# Field directions that protect a planar Ge hole qubit from gate noise

**Question.** A gate voltage fluctuates by a small amount $\delta V$. For which directions of the magnetic field does the qubit energy stay unchanged to first order in $\delta V$?

## Conventions and model

The hole doublet has the Hamiltonian

$$H=\tfrac12\mu_B\,\boldsymbol\sigma\cdot(g\mathbf B),\qquad \mathbf B=B\,\mathbf b,\quad |\mathbf b|=1 .$$

Here $g(V)$ is a real, nonsingular $3\times3$ matrix that takes the field to the spin axis. The voltage $V$ is counted from the operating point, and a prime means $d/dV$ at $V=0$. The splitting of the doublet is $E=\mu_B B\,|g\mathbf b|$, and frequencies are $E/h$.

The axes $x$ and $y$ lie in the well plane, and $z$ is its normal. The model qubit has a diagonal $g$ that is linear in each gate voltage. This form and all entries of the table are assumed.

| Quantity | $x$ | $y$ | $z$ |
|---|---|---|---|
| $g_i$ | 0.25 | 0.2 | 10 |
| $a_i=dg_i/dV$, gate 1 (1/V) | 0.4 | −0.6 | 1 |
| $c_i=dg_i/dV_2$, gate 2 (1/V) | 0.5 | −0.4 | −1 |

The field is 0.5 T and the voltage shift is $\delta V$ = 1 mV. Gate 2 is held fixed until the last section.

## Wrong attempt

**This derivation is wrong. Its answer must not be used.**

> **W1.** The splitting is $E=\mu_B B\,|g\mathbf b|$.
>
> **W2.** At fixed field, the gate changes $E$ through $g$ alone.
>
> **W3.** Hence $dE/dV=0$ requires $dg/dV=0$.
>
> **W4.** No $a_i$ in the table is zero. So $g'$ does not vanish, and $g'\mathbf b\neq0$ for every $\mathbf b$. No field direction is insensitive.
>
> **W5.** What remains is to make $|g'\mathbf b|$ as small as possible. Since $|g'\mathbf b|^2=\sum_i a_i^2b_i^2$ and $|a_x|$ is the smallest of the three, the field should point along $x$. The unavoidable shift is $\mu_B B|a_x|\delta V/h$ = 2.80 MHz.

**Wrong answer:** there is no insensitive direction, and $x$ is the best choice.

## The symptom

Compute the signed shift along the two in-plane axes. For $\mathbf b$ along $x$ the splitting is $\mu_B B g_x$, and it shifts by 2.80 MHz. For $\mathbf b$ along $y$ it is $\mu_B B g_y$, and it shifts by −4.20 MHz.

The signs differ. Because $g$ is nonsingular, $|g\mathbf b|$ is never zero, so $dE/dV$ is a continuous function of the field direction. As the field turns from $x$ to $y$ in the plane, $dE/dV$ must pass through zero. That contradicts W4.

## The faulty line

The fault is in **W3**. The energy depends on the length of the vector $g\mathbf b$. A change $g'\mathbf b\,\delta V$ perpendicular to $g\mathbf b$ turns this vector but leaves its length unchanged to first order. The condition $g'=0$ is therefore sufficient, but it is not necessary.

## Mended derivation

**Step 1: the slope.** Define $G(V)=g^Tg$. Then

$$E^2=(\mu_B B)^2\,\mathbf b^TG\,\mathbf b .$$

Differentiating and dividing by $2E$ gives

$$\frac{dE}{dV}=\frac{\mu_B B}{2}\,\frac{\mathbf b^TG'\mathbf b}{\sqrt{\mathbf b^TG\,\mathbf b}},\qquad G'=g'^Tg+g^Tg' .$$

The denominator is positive, so the first-order sensitivity vanishes exactly when

$$\mathbf b^TG'\mathbf b=2\,(g\mathbf b)\cdot(g'\mathbf b)=0 .$$

One number has to vanish, not a matrix.

**Step 2: existence.** $G'$ is symmetric. Let $\lambda_i$ be its eigenvalues and $n_i$ the components of $\mathbf b$ along its eigenvectors. The condition reads

$$\lambda_1n_1^2+\lambda_2n_2^2+\lambda_3n_3^2=0 .$$

Take $G'$ nonsingular, so that no $\lambda_i$ is zero.

- If all $\lambda_i$ have the same sign, the sum cannot vanish for a unit vector.
- If both signs occur, number the eigenvalues and choose the overall sign so that $\lambda_1,\lambda_2>0>\lambda_3$. Then $\lambda_1n_1^2+\lambda_2n_2^2=|\lambda_3|n_3^2$, which is an elliptic cone around the third eigenvector.

So a cone of insensitive directions exists exactly when the eigenvalues of $G'$ have both signs.

**Step 3: the model qubit.** The eigenvalues are $2g_ia_i$, with signs $+,-,+$ along $x,y,z$. The cone surrounds the $y$ axis. Write

$$\mathbf b=(\cos\beta\cos\varphi,\ \cos\beta\sin\varphi,\ \sin\beta),$$

where $\varphi$ is the azimuth from $x$ and $\beta$ the elevation out of the plane. The condition becomes

$$\tan^2\beta=-\frac{g_xa_x\cos^2\varphi+g_ya_y\sin^2\varphi}{g_za_z}.$$

The cone cuts the well plane where

$$\tan^2\varphi_0=-\frac{g_xa_x}{g_ya_y},$$

which gives $\varphi_0$ = 42.4° and its mirror image $-\varphi_0$. The right-hand side for $\tan^2\beta$ grows with $\sin^2\varphi$, so the elevation is largest at $\varphi=\pi/2$, where it is 6.25°. The whole cone lies within this angle of the well plane.

## Size of the error

Put the field in the plane at $\varphi_0$. The cross term in $|(g+\delta V g')\mathbf b|^2$ vanishes there, so for the linear $g(V)$ of the model

$$E(\delta V)=\mu_B B\sqrt{|g\mathbf b|^2+\delta V^2\,|g'\mathbf b|^2}.$$

The remaining shift starts at second order in $\delta V$.

| Field direction | Shift by the measure in W5, $\mu_BB\lvert g'\mathbf b\rvert\delta V/h$ | Shift from $E(\delta V)-E(0)$ |
|---|---|---|
| along $x$ (wrong choice) | 2.80 MHz | 2.80 MHz |
| in plane at $\varphi_0$ (on the cone) | 3.51 MHz | 3.84 kHz |

The wrong attempt ranks the direction on the cone below $x$, although its true shift is smaller. Following the wrong advice makes the shift larger by a factor of 729. These numbers belong to the model with its assumed $g$ and derivatives.

The measure in W5 is compared with the true shift $[E(\delta V)-E(0)]/h$ as the field turns in the well plane from $x$ to $y$, at $B$ = 0.5 T and $\delta V$ = 1 mV. The two agree along $x$, but the measure in W5 then rises steadily, while the true shift falls and changes sign close to $\varphi_0$ = 42.4°.

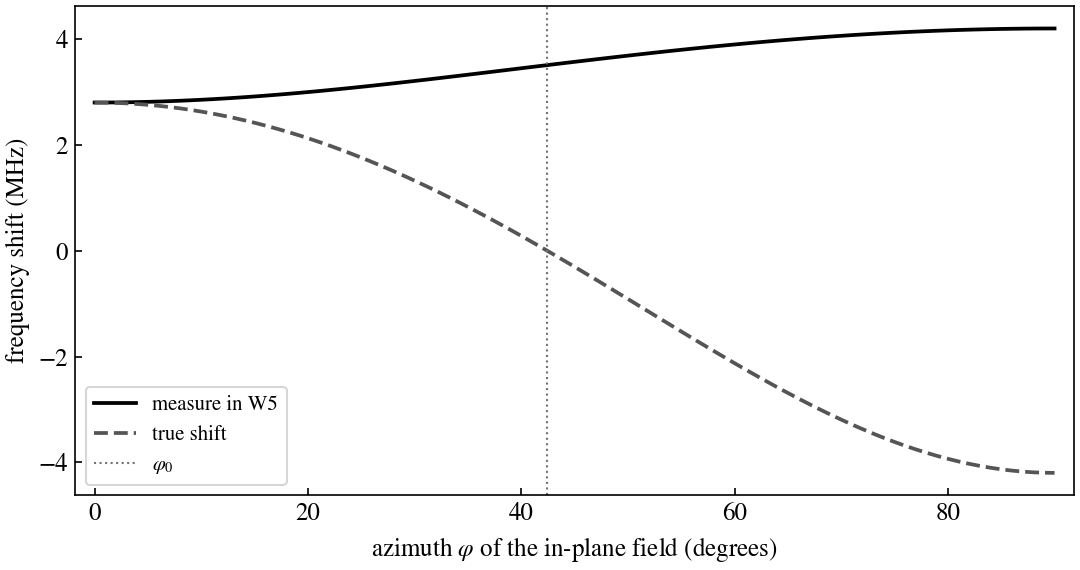

## Two gates

Let gate 2 fluctuate independently. Protection from both gates requires $\mathbf b^TG'\mathbf b=0$ and $\mathbf b^TG_2'\mathbf b=0$, where $G_2'=dG/dV_2$.

Suppose the first condition gives the cone of step 2. With $u=\sqrt{\lambda_1}\,n_1$, $v=\sqrt{\lambda_2}\,n_2$ and $w=\sqrt{|\lambda_3|}\,n_3$ it reads $u^2+v^2=w^2$. Its axes are

$$u:v:w=(1-t^2):2t:(1+t^2),$$

with one axis for each real $t$ and one for $t=\infty$. In these variables the second form is

$$Au^2+Bw^2+Cv^2+2Duw+2Euv+2Fvw,$$

where $A,\dots,F$ are constants. On the cone it becomes the polynomial

$$(A+B-2D)t^4+4(F-E)t^3+(2B-2A+4C)t^2+4(E+F)t+(A+B+2D).$$

If every coefficient vanishes, then $D=E=F=0$, $B=-A$ and $C=A$, so $G_2'$ is a multiple of $G'$ and the second gate adds no new condition. Otherwise the polynomial has at most four real roots. A common axis at $t=\infty$ removes the $t^4$ term and leaves at most three others. **Two gates with non-proportional $G'$ and $G_2'$ therefore share at most four insensitive axes.**

In the model both forms are diagonal. With $p_i=g_ia_i$ and $q_i=g_ic_i$, the squares $(b_x^2,b_y^2,b_z^2)$ are proportional to $\mathbf p\times\mathbf q$. All three components of this product are positive here, so the limit of four is reached. With $b_x>0$, the axes have azimuth ±46.7° and elevation ±2.32°, with the two signs chosen independently.